SOLUTION KEY: WORK BOUNDS ON A FREE-ENERGY DIFFERENCE AND SLOW-GROWTH HYSTERESIS

To be shown: the mean works of a forward and a reverse switching process satisfy

−⟨W_R⟩ ≤ ΔF ≤ ⟨W_F⟩,

the width of this bracket is the total dissipated work, and for a stepwise field ramp on an Ising lattice, equilibrated after each step, the width is inversely proportional to the number of steps.

1. Premises and conventions

(P1) The system has finitely many configurations x. At the control value λ_k its energy E_k(x) is finite, k = 0, 1, …, n. With β = 1/(k_B T) and T fixed,

Z_k = Σ_x exp(−βE_k(x)), F_k = −(1/β) ln Z_k, π_k(x) = exp(β[F_k − E_k(x)]).

Every π_k(x) is positive. The quantity sought is ΔF = F_n − F_0.

(P2) Work is done on the system. It is the change of energy when λ is switched at fixed configuration. Energy changes at fixed λ are heat.

(P3) Relaxation at λ_k is one application of a Markov kernel K_k(x→y), normalised over y, which obeys detailed balance:

π_k(x) K_k(x→y) = π_k(y) K_k(y→x).

(P4) Forward process: draw x_0 from π_0, switch λ_0→λ_1, relax with K_1 to x_1, switch λ_1→λ_2, and so on, ending with the switch λ_(n−1)→λ_n at x_(n−1).
Reverse process: draw x_(n−1) from π_n, switch λ_n→λ_(n−1), relax with K_(n−1) to x_(n−2), and so on, ending with the switch λ_1→λ_0 at x_0.

Both processes start in equilibrium. Neither has to end in it.

2. Ratio of path probabilities

For the path X = (x_0, …, x_(n−1)) the forward work is

W(X) = Σ_(k=1…n) [E_k(x_(k−1)) − E_(k−1)(x_(k−1))].

The reverse process makes the same switches backwards at the same configurations, so its work on this path is −W(X). The path probabilities are

P_F(X) = π_0(x_0) Π_(k=1…n−1) K_k(x_(k−1)→x_k),
P_R(X) = π_n(x_(n−1)) Π_(k=1…n−1) K_k(x_k→x_(k−1)).

Detailed balance replaces each forward kernel by the backward kernel times π_k(x_k)/π_k(x_(k−1)). Hence P_F(X) = P_R(X) exp(A), where

A = ln π_0(x_0) − ln π_n(x_(n−1)) + Σ_(k=1…n−1) [ln π_k(x_k) − ln π_k(x_(k−1))].

Insert ln π_k(x) = β[F_k − E_k(x)]. In the sum each F_k cancels, which leaves

A = β{F_0 − F_n + E_n(x_(n−1)) − E_0(x_0) + Σ_(k=1…n−1) [E_k(x_(k−1)) − E_k(x_k)]}.

The energy terms are those of W(X), regrouped by k. Therefore

P_F(X) = P_R(X) exp(β[W(X) − ΔF]). (1)

3. Exponential averages

Multiply (1) by exp(−βW) and sum over all paths. Since P_R sums to one,

⟨exp(−βW_F)⟩ = exp(−βΔF). (2)

For the reverse process W_R = −W. Solving (1) for P_R, multiplying by exp(βW) and summing gives

⟨exp(−βW_R)⟩ = exp(+βΔF). (3)

4. The two bounds

For real u, exp(u) ≥ 1 + u, with equality only at u = 0, because exp(u) is strictly convex and 1 + u is its tangent there. Put u = −β(W − ⟨W⟩) and average. The linear term vanishes, so

⟨exp(−βW)⟩ ≥ exp(−β⟨W⟩). (4)

This is Jensen's inequality for the exponential. Combine (4) with (2), take logarithms and divide by −β, which reverses the inequality: ⟨W_F⟩ ≥ ΔF. The same steps with (3) give ⟨W_R⟩ ≥ −ΔF. Together,

−⟨W_R⟩ ≤ ΔF ≤ ⟨W_F⟩. (5)

The bounds hold for ensemble averages. A single trajectory can violate them: if W_F is not constant, (2) requires some paths with W_F < ΔF, since otherwise the average of exp(−β[W_F − ΔF]) would be below one.

5. Width of the bracket

Define the dissipated works D_F = ⟨W_F⟩ − ΔF ≥ 0 and D_R = ⟨W_R⟩ + ΔF ≥ 0. The width is

B = ⟨W_F⟩ − (−⟨W_R⟩) = ⟨W_F⟩ + ⟨W_R⟩ = D_F + D_R. (6)

ΔF cancels in the sum, so B follows from the two mean works.

When is B zero? Both terms must vanish. By the equality condition in section 4, D_F = 0 requires W = ΔF on every path with P_F > 0. Then (1) gives P_F = P_R on all paths. Conversely, P_F = P_R makes W = ΔF on every possible path, and D_F = D_R = 0. Thus B = 0 if and only if the switching is reversible in this sense: the forward paths and the time-reversed reverse paths have the same statistics.

Slowness is not required for this. If switching merely adds a constant, E_k(x) = E_0(x) + c_k, then W = c_n − c_0 = ΔF on every path for any n.

6. Field ramp of an Ising ferromagnet

Take N spins s_i = ±1 on a periodic square lattice with

E(s; H) = −J Σ_(bonds) s_i s_j − H M(s), M(s) = Σ_i s_i, J > 0.

H is an energy. It is ramped from 0 to h in n equal steps, H_k = kh/n. A forward switch does the work −(h/n)M, and a reverse switch does +(h/n)M. Let μF_(k−1) be the mean of M when the forward process makes the switch H_(k−1)→H_k, and μR_k its mean when the reverse process undoes that switch. Then (6) becomes

B = (h/n) Σ_(k=1…n) (μR_k − μF_(k−1)). (7)

This is the area between the reverse and forward magnetisation staircases: the hysteresis.

Now let each relaxation draw a fresh equilibrium configuration, K_k(x→y) = π_k(y). Detailed balance holds, since both sides equal π_k(x)π_k(y). With m(H) the equilibrium mean of M, μF_k = μR_k = m(H_k), and

⟨W_F⟩ = −(h/n) Σ_(k=0…n−1) m(H_k),
⟨W_R⟩ = +(h/n) Σ_(k=1…n) m(H_k). (8)

In the sum of the two, all terms with 1 ≤ k ≤ n−1 cancel. Reversing all spins at H = 0 leaves the energy unchanged, so m(0) = 0, and

B = h m(h)/n. (9)

Differentiating the canonical average gives dm/dH = β(⟨M²⟩ − ⟨M⟩²) > 0. Hence m(h) > 0 for h > 0, and B is positive at every finite n. Since m(h) ≤ N, B tends to zero as n → ∞ at fixed h and N.

Also dF/dH = −m, so ΔF = −∫_0^h m(H) dH. The bounds in (8) are the left and right rectangle sums of this integral. Their midpoint (⟨W_F⟩ − ⟨W_R⟩)/2 differs from ΔF by at most B/2, by (5).

7. Numerical illustration

Model: a 4 × 4 periodic lattice, k_B T = 3.0 J, h = 0.3 J, with a fresh equilibrium configuration after each intermediate step. The temperature lies above the critical temperature of the infinite square lattice, given by Onsager's result k_B T_c = 2J/ln(1 + √2) = 2.27 J.

Equilibrium values follow from the transfer matrix between row configurations σ and σ′ of four spins, with σ_5 = σ_1:

T_H(σ,σ′) = exp{β Σ_(j=1…4) [Jσ_jσ_(j+1) + Jσ_jσ′_j + Hσ_j]}.

Multiplying four such factors around the lattice counts each bond and each spin once, so Z(H) = Tr(T_H⁴). With D the diagonal matrix of row magnetisations Σ_j σ_j, and the four rows equivalent by translation,

m(H) = 4 Tr(D T_H⁴)/Tr(T_H⁴).

The results are

m(h/4) = 2.837
m(h/2) = 5.407
m(3h/4) = 7.543
m(h) = 9.212

ΔF = −k_B T ln[Z(h)/Z(0)] = −1.538 J.

Equations (8) and (9) give, in units of J:

n = 1: lower bound −2.764, upper bound 0, width 2.764
n = 2: lower bound −2.193, upper bound −0.8110, width 1.382
n = 4: lower bound −1.875, upper bound −1.184, width 0.6909

Each bracket contains ΔF, and each doubling of n halves the width. For n = 4 the dissipated works are D_F = 0.354 J and D_R = 0.336 J. Their sum is the hysteresis B = 0.691 J, or 0.230 k_B T. The midpoint estimate is −1.529 J, which differs from ΔF by 0.0090 J.

How do the two bounds close in on ΔF as the ramp is divided into more steps? The plot shows them for n = 1, 2 and 4 at k_B T = 3.0 J and h = 0.3 J, together with the curves ΔF ± B/2, in which B is the width (9) continued to non-integer n. The bounds approach ΔF from both sides, and their upward offset from the symmetric curves shrinks as n grows.

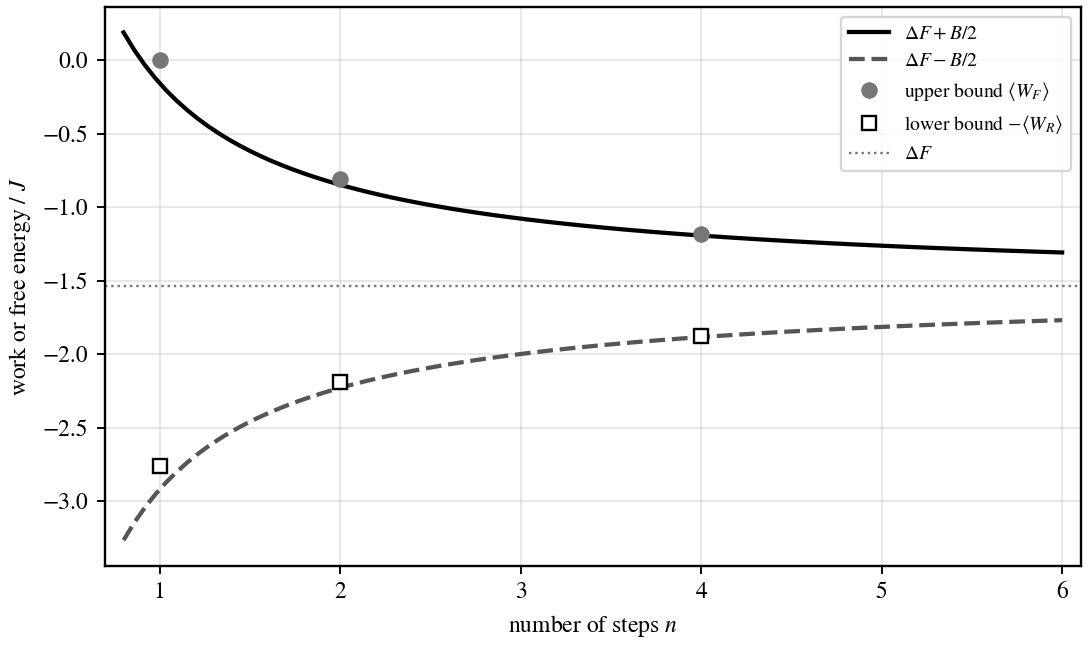

